\section{System, premises and result}

A gas bubble of equilibrium radius $R_0$ lies in a liquid of density $\rho$, surface tension $\sigma>0$ and static pressure $p_0>0$. Pressures are absolute. A sound field of angular frequency $\omega=2\pi f$ and pressure amplitude $p_a$ drives the bubble. The instantaneous radius is $R(t)=R_0+\xi(t)$, and $r$ is the distance from the centre. Velocities are positive outward, and a dot denotes a time derivative.

Both derivations use five premises.
\begin{enumerate}
\item[(P1)] The bubble is spherical and its centre is at rest. The liquid is unbounded, its flow is radial, and there is no gravity.
\item[(P2)] The liquid is inviscid, and $\sigma$ is constant.
\item[(P3)] The bubble holds a fixed amount of gas and no vapour. Nothing crosses the wall, so the wall moves with the adjacent liquid.
\item[(P4)] The gas has no inertia. Its pressure $p_g$ is uniform and follows a polytropic law with a real, constant exponent $\kappa\ge1$.
\item[(P5)] The amplitude is small: $|\xi|\ll R_0$.
\end{enumerate}
The bubble volume is $V=4\pi R^3/3$, so (P4) reads
\begin{equation}\label{eq:poly}
p_g(R)=p_{g0}\left(\frac{R_0}{R}\right)^{3\kappa},
\end{equation}
where $p_{g0}$ is the gas pressure at equilibrium. For an ideal gas, $\kappa=1$ describes isothermal compression. Reversible adiabatic compression has $\kappa=\gamma$, the ratio of heat capacities, taken as constant.

The result is the natural angular frequency $\omega_0$ of the radial oscillation:
\begin{equation}\label{eq:result}
\omega_0^2=\frac{1}{\rho R_0^2}\left[3\kappa\left(p_0+\frac{2\sigma}{R_0}\right)-\frac{2\sigma}{R_0}\right].
\end{equation}
The bracket is a pressure, abbreviated
\begin{equation}\label{eq:K}
K=3\kappa\left(p_0+\frac{2\sigma}{R_0}\right)-\frac{2\sigma}{R_0}
 =3\kappa p_0+(3\kappa-1)\frac{2\sigma}{R_0}.
\end{equation}
Since $p_0>0$ and $\kappa\ge1$, $K$ is positive. The resonance radius $R_{\rm res}$ is defined as the value of $R_0$ for which $\omega_0=\omega$.

Route A obtains \eqref{eq:result} from the energy of an incompressible liquid. Route B obtains it from the scattering of sound in a compressible liquid, with a balance of forces at the wall.

\section{Route A: energy and Lagrange's equation}

\subsection{Kinetic energy}

Take the liquid as incompressible. Each liquid shell then keeps its value of $r^3-R^3$, so the single coordinate $R$ fixes the position of all the liquid. Differentiating $r^3-R^3$ in time gives the velocity field
\begin{equation}\label{eq:u}
u(r,t)=\frac{R^2\dot R}{r^2}.
\end{equation}
By (P4) the gas carries no kinetic energy. That of the liquid is
\begin{equation}\label{eq:T}
T=\int_R^\infty \frac{\rho u^2}{2}\,4\pi r^2\,dr
 =2\pi\rho R^4\dot R^2\int_R^\infty\frac{dr}{r^2}
 =2\pi\rho R^3\dot R^2 .
\end{equation}

\subsection{Potential energy}

Let $U(R)$ be the work needed to take the radius slowly from $R_0$ to $R$. It has three parts. The liquid volume is fixed, so a growth of the bubble pushes an equal volume outward against $p_0$ at a distant boundary. The interface costs the energy $\sigma$ per unit area. The gas stores the work $U_g$ done on it. Hence
\begin{equation}\label{eq:U}
U(R)=\frac{4\pi}{3}p_0\,(R^3-R_0^3)+4\pi\sigma\,(R^2-R_0^2)+U_g(R).
\end{equation}
With \eqref{eq:poly} and $\kappa>1$,
\begin{equation}\label{eq:Ug}
U_g=-\int_{R_0}^{R}p_g(r)\,4\pi r^2\,dr
 =\frac{4\pi p_{g0}R_0^3}{3(\kappa-1)}\left[\left(\frac{R_0}{R}\right)^{3(\kappa-1)}-1\right].
\end{equation}
For $\kappa=1$ the integral is $U_g=-4\pi p_{g0}R_0^3\ln(R/R_0)$, which is also the limit of \eqref{eq:Ug}. In both cases $dU_g/dR=-4\pi R^2p_g$, and therefore
\begin{equation}\label{eq:dU}
\frac{dU}{dR}=4\pi R^2\left[p_0+\frac{2\sigma}{R}-p_g(R)\right].
\end{equation}

\subsection{Equilibrium and stiffness}

At equilibrium $U$ is stationary. Setting \eqref{eq:dU} to zero at $R_0$ fixes the gas pressure:
\begin{equation}\label{eq:pg0}
p_{g0}=p_0+\frac{2\sigma}{R_0}.
\end{equation}
Laplace's law thus follows from the surface energy.

The stiffness is the second derivative of $U$ at $R_0$. The three terms of \eqref{eq:U} contribute, in order,
\begin{equation}\label{eq:d2Uparts}
U''(R_0)=8\pi p_0R_0+8\pi\sigma+4\pi(3\kappa-2)\,p_{g0}R_0 .
\end{equation}
Eliminate $p_0$ with \eqref{eq:pg0}. The first term becomes $8\pi p_{g0}R_0-16\pi\sigma$, and the sum is
\begin{equation}\label{eq:d2U}
U''(R_0)=12\pi\kappa\,p_{g0}R_0-8\pi\sigma=4\pi R_0K .
\end{equation}
Since $K>0$, the equilibrium is a minimum of $U$. It is stable against small radial displacements at fixed gas content.

\subsection{Free oscillation}

By (P5), keep $T$ and $U$ to second order in $\xi$ and $\dot\xi$:
\begin{equation}\label{eq:quad}
T=\frac12M\dot\xi^2,\qquad U=\frac12\,(4\pi R_0K)\,\xi^2,\qquad M=4\pi\rho R_0^3 .
\end{equation}
The effective mass $M$ is three times the mass of the displaced liquid. Equation \eqref{eq:quad} describes a harmonic oscillator. For $\xi=\xi_m\cos\omega_0t$, conservation of $T+U$ equates the largest kinetic energy, $M\omega_0^2\xi_m^2/2$, to the largest potential energy, $2\pi R_0K\xi_m^2$. Thus
\begin{equation}\label{eq:resA}
\omega_0^2=\frac{4\pi R_0K}{4\pi\rho R_0^3}=\frac{K}{\rho R_0^2},
\end{equation}
which is \eqref{eq:result}.

\subsection{Driven oscillation}

Let the distant pressure be $p_0+p_d(t)$, with $p_d=p_a\cos\omega t$. The added pressure does the work $-p_d\,dV$ on the system, so the Lagrangian is
\begin{equation}\label{eq:L}
L=2\pi\rho R^3\dot R^2-U(R)-\frac{4\pi}{3}R^3p_d(t).
\end{equation}
Its derivatives are
\begin{equation}
\frac{d}{dt}\frac{\partial L}{\partial\dot R}=4\pi\rho\,(R^3\ddot R+3R^2\dot R^2),\qquad
\frac{\partial L}{\partial R}=6\pi\rho R^2\dot R^2-\frac{dU}{dR}-4\pi R^2p_d .
\end{equation}
Equate them, insert \eqref{eq:dU} and divide by $4\pi R^2$:
\begin{equation}\label{eq:RP}
\rho\left(R\ddot R+\frac32\dot R^2\right)=p_g(R)-\frac{2\sigma}{R}-p_0-p_d(t).
\end{equation}
This is the inviscid Rayleigh--Plesset equation. To first order in $\xi$ its left side is $\rho R_0\ddot\xi$. By \eqref{eq:dU} and \eqref{eq:d2U} its right side is $-K\xi/R_0-p_d$. Hence
\begin{equation}\label{eq:lin}
\ddot\xi+\omega_0^2\,\xi=-\frac{p_a}{\rho R_0}\cos\omega t .
\end{equation}
For $\omega\ne\omega_0$ the solution at the drive frequency is
\begin{equation}\label{eq:forced}
\xi=-\frac{p_a\cos\omega t}{\rho R_0\,(\omega_0^2-\omega^2)}.
\end{equation}
For $\omega<\omega_0$ the bubble is smallest when the applied pressure is highest. For $\omega>\omega_0$ it is largest at that instant. At $\omega=\omega_0$, \eqref{eq:lin} has the solution $\xi=-p_a\,t\sin(\omega_0t)/(2\rho R_0\omega_0)$, whose amplitude grows linearly in time. The natural frequency is therefore the frequency of resonance.

\section{Route B: scattering of sound}

\subsection{Field in the liquid}

Now take the liquid as compressible, with a constant sound speed $c$. Let $p_1$, $\rho_1$ and $\mathbf u$ be the small perturbations of pressure, density and velocity. The linearised equations of mass, momentum and state are
\begin{equation}\label{eq:acoustic}
\frac{\partial\rho_1}{\partial t}+\rho\,\nabla\cdot\mathbf u=0,\qquad
\rho\,\frac{\partial\mathbf u}{\partial t}=-\nabla p_1,\qquad
p_1=c^2\rho_1 .
\end{equation}
Eliminating $\rho_1$ and $\mathbf u$ gives $\partial_t^2p_1=c^2\nabla^2p_1$. Write $p_1={\rm Re}\,[\hat p(r)e^{-i\omega t}]$ and $\xi={\rm Re}\,[\hat\xi e^{-i\omega t}]$, and set $k=\omega/c$. With spherical symmetry the wave equation becomes
\begin{equation}\label{eq:helm}
\frac{d^2(r\hat p)}{dr^2}+k^2\,r\hat p=0 .
\end{equation}
Its solutions are $e^{\pm ikr}/r$. With the time factor $e^{-i\omega t}$, the upper sign is the outgoing wave.

The incident field is taken as the solution that is regular at the centre and has the amplitude $p_a$ there. It equals the average over directions of a plane wave $p_ae^{ikr\cos\theta}$:
\begin{equation}
\frac{p_a}{2}\int_0^\pi e^{ikr\cos\theta}\sin\theta\,d\theta=p_a\,\frac{\sin kr}{kr}.
\end{equation}
The bubble adds an outgoing wave. The total field is
\begin{equation}\label{eq:field}
\hat p(r)=p_a\left[\frac{\sin kr}{kr}+A\,\frac{e^{ikr}}{r}\right],
\end{equation}
where the scattering amplitude $A$ is a length to be found from the conditions at the wall.

\subsection{Conditions at the wall}

The first condition is kinematic. By (P3) the wall has the acceleration of the adjacent liquid, $-\omega^2\hat\xi$. The momentum equation in \eqref{eq:acoustic} then gives
\begin{equation}\label{eq:kin}
\hat\xi=\frac{\hat p'(R_0)}{\rho\omega^2},
\end{equation}
where the prime denotes $d/dr$.

The second condition is the balance of forces. Cut the massless interface along an equator, and let $p_L$ be the liquid pressure at the wall. The pressure difference pushes one hemisphere away from the other with the force $(p_g-p_L)\pi R^2$. Surface tension pulls it back along the rim with the force $2\pi R\sigma$. Hence
\begin{equation}\label{eq:force}
p_L=p_g(R)-\frac{2\sigma}{R}.
\end{equation}
At rest $p_L=p_0$, so $p_{g0}=p_0+2\sigma/R_0$. Expand \eqref{eq:force} to first order, using \eqref{eq:poly}:
\begin{equation}\label{eq:dpL}
p_L-p_0=-3\kappa\,p_{g0}\frac{\xi}{R_0}+\frac{2\sigma}{R_0}\,\frac{\xi}{R_0}=-K\frac{\xi}{R_0}.
\end{equation}
The first term is the fall of gas pressure on expansion, and it is restoring. The second is the fall of the Laplace pressure on expansion, and it acts in the opposite sense.

The static pressure in the liquid is uniform. Evaluating $p_1$ at $R_0$ in place of $R_0+\xi$ therefore changes it at second order, and to first order $\hat p(R_0)=-K\hat\xi/R_0$. Define
\begin{equation}\label{eq:defs}
\Omega^2=\frac{K}{\rho R_0^2},\qquad q=\frac{\Omega^2}{\omega^2},\qquad x=kR_0 .
\end{equation}
At this stage $\Omega>0$ is an abbreviation. Eliminating $\hat\xi$ with \eqref{eq:kin} leaves one condition on the field:
\begin{equation}\label{eq:bc}
\hat p(R_0)+q\,R_0\,\hat p'(R_0)=0 .
\end{equation}

\subsection{Scattering amplitude and wall motion}

Insert \eqref{eq:field} into \eqref{eq:bc}:
\begin{equation}
\frac{\sin x}{x}+\frac{A}{R_0}e^{ix}
+q\left[\cos x-\frac{\sin x}{x}+\frac{A}{R_0}e^{ix}(ix-1)\right]=0 .
\end{equation}
Solving for $A$ gives
\begin{equation}\label{eq:A}
A=R_0\,e^{-ix}\,\frac{(1-q)\,x^{-1}\sin x+q\cos x}{q-1-iqx}.
\end{equation}
Put this back into \eqref{eq:field} at $r=R_0$. Over the common denominator the terms in $(q-1)\,x^{-1}\sin x$ cancel, and $q(\cos x-i\sin x)$ remains:
\begin{equation}\label{eq:pwall}
\hat p(R_0)=p_a\,\frac{q\,e^{-ix}}{q-1-iqx}.
\end{equation}
The wall displacement is $\hat\xi=-R_0\hat p(R_0)/K$. Introduce the frequency-independent number
\begin{equation}\label{eq:eps}
\varepsilon=\frac{\Omega R_0}{c}=\sqrt{\frac{K}{\rho c^2}},
\end{equation}
so that $x=\varepsilon\omega/\Omega$. Then
\begin{equation}\label{eq:response}
\hat\xi=-\frac{p_a\,e^{-ix}}{\rho R_0\,(\Omega^2-\omega^2-i\varepsilon\Omega\omega)}.
\end{equation}
No expansion in $x$ has been made.

\subsection{Resonance}

The wall velocity has the amplitude $\omega|\hat\xi|$, and \eqref{eq:response} gives
\begin{equation}\label{eq:vel}
\omega^2|\hat\xi|^2=\frac{p_a^2}{\rho^2R_0^2}\,
\frac{1}{(\Omega^2/\omega-\omega)^2+\varepsilon^2\Omega^2}.
\end{equation}
At fixed $p_a$ and $R_0$, the frequency enters through the squared bracket in the denominator. That bracket vanishes at $\omega=\Omega$, so the wall velocity peaks there for any $c$. The resonance frequency is thus
\begin{equation}\label{eq:resB}
\omega_0^2=\Omega^2=\frac{K}{\rho R_0^2},
\end{equation}
which is \eqref{eq:result} again.

The right side of \eqref{eq:vel} falls to half its peak where $|\Omega^2-\omega^2|=\varepsilon\Omega\omega$, that is, at $\omega=\Omega\,(\sqrt{1+\varepsilon^2/4}\pm\varepsilon/2)$. The full width at half maximum is $\varepsilon\omega_0$.

A free oscillation is an outgoing wave with no incident wave, and it corresponds to a pole of \eqref{eq:response}. For $\varepsilon<2$ the poles lie at
\begin{equation}\label{eq:poles}
\omega=\omega_0\left(\pm\sqrt{1-\frac{\varepsilon^2}{4}}-\frac{i\varepsilon}{2}\right).
\end{equation}
The free amplitude decays as $e^{-\varepsilon\omega_0t/2}$. For $c\to\infty$ the poles tend to $\pm\omega_0$, and \eqref{eq:response} reduces to \eqref{eq:forced}.

To identify the damping, write \eqref{eq:field} as $\hat p=p_a(Se^{ikr}-e^{-ikr})/(2ikr)$. From \eqref{eq:A},
\begin{equation}\label{eq:S}
S=1+2ikA=e^{-2ix}\,\frac{q-1+iqx}{q-1-iqx}.
\end{equation}
For real $\omega$, $|S|=1$: the outgoing and incoming waves carry equal power. The bubble absorbs nothing, and the decay in \eqref{eq:poles} is the radiation of sound.

\section{The resonance radius}

By \eqref{eq:K}, the squared frequency is a sum of two positive terms:
\begin{equation}\label{eq:two}
\omega_0^2=\frac{3\kappa p_0}{\rho R_0^2}+\frac{2\sigma(3\kappa-1)}{\rho R_0^3}.
\end{equation}
It falls monotonically from infinity to zero as $R_0$ grows. Each drive frequency therefore has one resonance radius, the positive root of
\begin{equation}\label{eq:cubic}
\rho\omega^2R_{\rm res}^3-3\kappa p_0R_{\rm res}-2\sigma(3\kappa-1)=0 .
\end{equation}
At fixed $R_0$, \eqref{eq:two} increases with $\sigma$, $\kappa$ and $p_0$. At fixed $\omega$, $R_{\rm res}$ consequently increases with each of them. Surface tension stiffens the bubble on balance: it adds $6\kappa\sigma/R_0$ to $K$ through the gas pressure and removes $2\sigma/R_0$ through the curvature.

Define two lengths and their ratio:
\begin{equation}\label{eq:scales}
R_M=\frac1\omega\sqrt{\frac{3\kappa p_0}{\rho}},\qquad
R_c=\frac{2\sigma(3\kappa-1)}{3\kappa p_0},\qquad
s=\frac{R_c}{R_M}.
\end{equation}
The Minnaert radius $R_M$ is the resonance radius for $\sigma=0$. At $R_0=R_c$ the two terms of \eqref{eq:two} are equal. With $y=R_{\rm res}/R_M$, \eqref{eq:cubic} becomes
\begin{equation}\label{eq:y}
y^3-y=s .
\end{equation}
Since $s>0$, the root has $y>1$. The substitution $y=(2/\sqrt3)\cos\phi$ turns \eqref{eq:y} into $\cos3\phi=3\sqrt{3}\,s/2$. The substitution $y=(2/\sqrt3)\cosh\phi$ gives $\cosh3\phi=3\sqrt{3}\,s/2$. Hence
\begin{equation}\label{eq:closed}
R_{\rm res}=\frac{2R_M}{\sqrt3}\times
\begin{cases}
\cos\left[\dfrac13\arccos\dfrac{3\sqrt{3}\,s}{2}\right], & s\le\dfrac{2}{3\sqrt3},\\
\cosh\left[\dfrac13\,{\rm arcosh}\,\dfrac{3\sqrt{3}\,s}{2}\right], & s\ge\dfrac{2}{3\sqrt3}.
\end{cases}
\end{equation}

At $y=1+s/2$ the left side of \eqref{eq:y} exceeds $s$ by $\frac{3}{4}s^2+\frac{1}{8}s^3$. That side increases for $y>1$, so
\begin{equation}\label{eq:bounds}
R_M<R_{\rm res}<R_M+\frac{R_c}{2}.
\end{equation}
The parameter $s$ is proportional to $f$. At low frequency, $y=1+s/2+O(s^2)$, and the shift $R_{\rm res}-R_M$ tends to the constant $R_c/2$. At high frequency, $y^3/s\to1$, so that
\begin{equation}\label{eq:cap}
R_{\rm res}\simeq\left[\frac{2\sigma(3\kappa-1)}{\rho\omega^2}\right]^{1/3}\qquad(s\gg1),
\end{equation}
which is independent of $p_0$.

At resonance the first term of \eqref{eq:two} is the fraction $1/y^2$ of the sum, and the surface term is the fraction $1-1/y^2$. Logarithmic differentiation gives $d\ln\omega_0^2/d\ln R_0=-(3-1/y^2)$, or
\begin{equation}\label{eq:slope}
n\equiv\frac{d\ln R_{\rm res}}{d\ln f}=-\frac{2}{3-1/y^2}.
\end{equation}
The exponent $n$ runs from $-1$ at low frequency to $-2/3$ at high frequency.

\section{Model of a carbon dioxide bubble in water at 3 MHz}

The drive frequency is $f=3$ MHz and the static pressure is $p_0=100$ kPa. Water is represented by a model liquid with the assumed values $\rho=1000$ kg/m$^3$, $\sigma=0.07$ N/m and $c=1500$ m/s. Carbon dioxide is represented by an ideal gas with the assumed ratio $\gamma=1.3$, and by (P3) none of it dissolves during the oscillation. All numbers below belong to this model.

For both $\kappa=1$ and $\kappa=\gamma$, $s$ exceeds $2/(3\sqrt3)$, so the hyperbolic branch of \eqref{eq:closed} applies. In the table, the entries below $R_{\rm res}$ are evaluated at $R_0=R_{\rm res}$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & isothermal, $\kappa=1$ & adiabatic, $\kappa=1.3$\\
\hline
$R_M$ ($\mu$m) & 0.919 & 1.05\\
$R_c$ ($\mu$m) & 0.933 & 1.04\\
$s$ & 1.02 & 0.994\\
$R_{\rm res}$ ($\mu$m) & 1.22 & 1.39\\
$2\sigma/R_0$ (kPa) & 115 & 101\\
$p_{g0}$ (kPa) & 215 & 201\\
$K$ (kPa) & 529 & 683\\
$\varepsilon$ & 0.0153 & 0.0174\\
\hline
\end{tabular}
\end{center}

Since $R_{\rm res}$ increases with $\kappa$, any exponent between $1$ and $\gamma$ gives a radius between 1.22 and 1.39 $\mu$m. Surface tension enlarges the resonance radius over $R_M$ by 33\% in the isothermal case and by 32\% in the adiabatic case. In the isothermal case the surface term supplies 43\% of $\omega_0^2$.

A bubble of radius $R_M$ has, by \eqref{eq:two}, the natural frequency $f\sqrt{1+s}$. For $\kappa=1$ this is 4.26 MHz. A bubble sized without surface tension is thus driven below its resonance.

The next table applies \eqref{eq:closed} and \eqref{eq:slope} to ultrasonic and megasonic drives, with $\kappa=1$ held fixed.

\begin{center}
\begin{tabular}{cccccc}
\hline
$f$ (MHz) & $s$ & $R_M$ ($\mu$m) & $R_{\rm res}$ ($\mu$m) & $y$ & $n$\\
\hline
0.04 & 0.0135 & 68.9 & 69.4 & 1.007 & $-0.993$\\
1 & 0.339 & 2.76 & 3.14 & 1.139 & $-0.897$\\
3 & 1.02 & 0.919 & 1.22 & 1.328 & $-0.822$\\
10 & 3.39 & 0.276 & 0.475 & 1.722 & $-0.751$\\
\hline
\end{tabular}
\end{center}

At each frequency the shift $R_{\rm res}-R_M$ stays below $R_c/2=0.467$ $\mu$m, as \eqref{eq:bounds} requires.

The drive frequency $f$ is varied continuously in the figure, which shows $R_{\rm res}$ on logarithmic axes for $\kappa=1$, $p_0=100$ kPa, $\rho=1000$ kg/m$^3$ and $\sigma=0.07$ N/m. The radius follows $R_M\propto f^{-1}$ at low frequency and approaches the limit \eqref{eq:cap}, proportional to $f^{-2/3}$, at high frequency, always lying above both. The two limits cross at $s=1$, or $f=2.95$ MHz, so the drive at 3 MHz falls in the crossover, where neither is accurate.

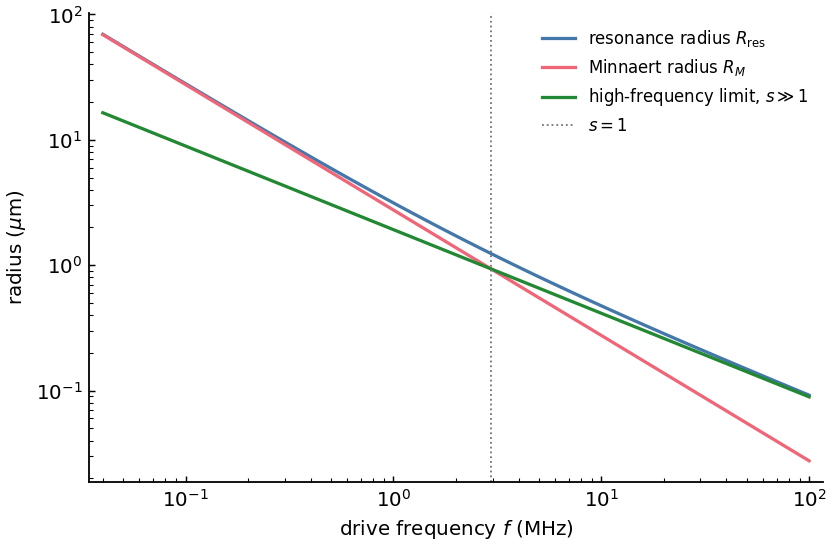

\section{What each route assumes}

\subsection{Route A}

Route A adds three premises to (P1)--(P5).
\begin{enumerate}
\item[(A1)] The liquid is incompressible. This reduces the flow to one coordinate and gives the mass $M$.
\item[(A2)] The system is conservative. Surface tension is an energy per area, and the gas pressure is a single-valued function of $R$, so the potential $U$ exists.
\item[(A3)] The drive is a uniform pressure applied at a distant boundary.
\end{enumerate}
No balance of forces at the wall is assumed, and Laplace's law \eqref{eq:pg0} is a result. Premise (P5) enters after $T$ and $U$ have been found. Equation \eqref{eq:RP} therefore holds at finite amplitude under (P1)--(P4) and (A1)--(A3). The route gives no damping and no width of the resonance.

\subsection{Route B}

Route B adds three different premises.
\begin{enumerate}
\item[(B1)] The liquid obeys linear acoustics with a constant sound speed and no absorption. Small amplitude is assumed from the first equation onward.
\item[(B2)] Surface tension is a force per length, and the forces on the massless interface balance at each instant.
\item[(B3)] The driven state is periodic, and the scattered wave is outgoing: no boundary returns it to the bubble.
\end{enumerate}
Neither incompressibility nor a potential energy is assumed. The route gives the radiative width $\varepsilon\omega_0$ along with $\omega_0$.

The steps from \eqref{eq:dpL} to \eqref{eq:response} do not use the reality of $K$. If the gas pressure is out of phase with the compression, a complex $\kappa(\omega)$ can be defined by $\hat p_g=-3\kappa p_{g0}\hat\xi/R_0$. The denominator of the response is then proportional to $K(1-ix)-\rho R_0^2\omega^2$. For $c\to\infty$ its real part vanishes where \eqref{eq:result} holds with ${\rm Re}\,\kappa(\omega)$ in place of $\kappa$. Premise (A2) excludes this case.

\subsection{Conditions behind the premises}

\emph{Incompressibility.} For a purely outgoing wave, $R_0\hat p'(R_0)=(ix-1)\hat p(R_0)$. With \eqref{eq:kin}, the pressure times the wall area is
\begin{equation}\label{eq:load}
4\pi R_0^2\,\hat p(R_0)=-\frac{M\omega^2\hat\xi}{1-ix}.
\end{equation}
For $x\to0$ this is $M$ times the wall acceleration, the inertia found in Route A. Premise (A1) thus means $kR_0\ll1$, which at resonance is $\varepsilon\ll1$. In the isothermal model at 3 MHz, $\varepsilon=0.0153$, and the free frequency \eqref{eq:poles} lies below $\omega_0$ by 29 parts per million.

\emph{Unbounded liquid.} In Route A, let the liquid end at a concentric free surface of radius $b$, held at $p_0$ and without surface tension. The upper limit in \eqref{eq:T} becomes $b$, which multiplies $T$ by $1-R/b$ and leaves $U$ unchanged. The frequency is multiplied by $(1-R_0/b)^{-1/2}$, with $b$ at its equilibrium value. For this geometry (P1) means $b\gg R_0$.

\emph{Small amplitude.} At $\omega=\omega_0$, \eqref{eq:response} gives
\begin{equation}\label{eq:amp}
\frac{|\hat\xi|}{R_0}=\frac{p_a}{\varepsilon K}.
\end{equation}
For the inviscid bubble at resonance, (P5) therefore means $p_a\ll\varepsilon K$. In the isothermal model $\varepsilon K=8.1$ kPa.

\emph{Viscosity.} Give the incompressible liquid of Route A a Newtonian shear viscosity $\mu$. The flow \eqref{eq:u} has the principal strain rates $\partial u/\partial r=-2u/r$, $u/r$ and $u/r$. It dissipates the power
\begin{equation}\label{eq:diss}
\int_R^\infty2\mu\left[\left(\frac{\partial u}{\partial r}\right)^2+2\,\frac{u^2}{r^2}\right]4\pi r^2\,dr=16\pi\mu R\dot R^2 .
\end{equation}
The corresponding generalised force is $-16\pi\mu R\dot R$, which adds $-4\mu\dot R/R$ to the right side of \eqref{eq:RP}. Equation \eqref{eq:lin} becomes
\begin{equation}\label{eq:visc}
\ddot\xi+\delta\,\omega_0\,\dot\xi+\omega_0^2\,\xi=-\frac{p_a}{\rho R_0}\cos\omega t,\qquad
\delta=\frac{4\mu}{\rho R_0^2\,\omega_0}.
\end{equation}
Its response has the denominator of \eqref{eq:response} with $\delta$ in place of $\varepsilon$. The wall velocity still peaks at $\omega_0$, the width is $\delta\omega_0$, and for $\delta<2$ the free frequency is $\omega_0\sqrt{1-\delta^2/4}$. For the free frequency, (P2) thus means $\delta^2/8\ll1$.

With an assumed viscosity $\mu=0.001$ Pa\,s, the isothermal model at 3 MHz has $\delta=0.142$. The viscous width is 9.3 times the radiative width, and the free frequency lies 0.25\% below $\omega_0$. The bubble whose wall velocity peaks at 3 MHz keeps the radius $R_{\rm res}=1.22$ $\mu$m.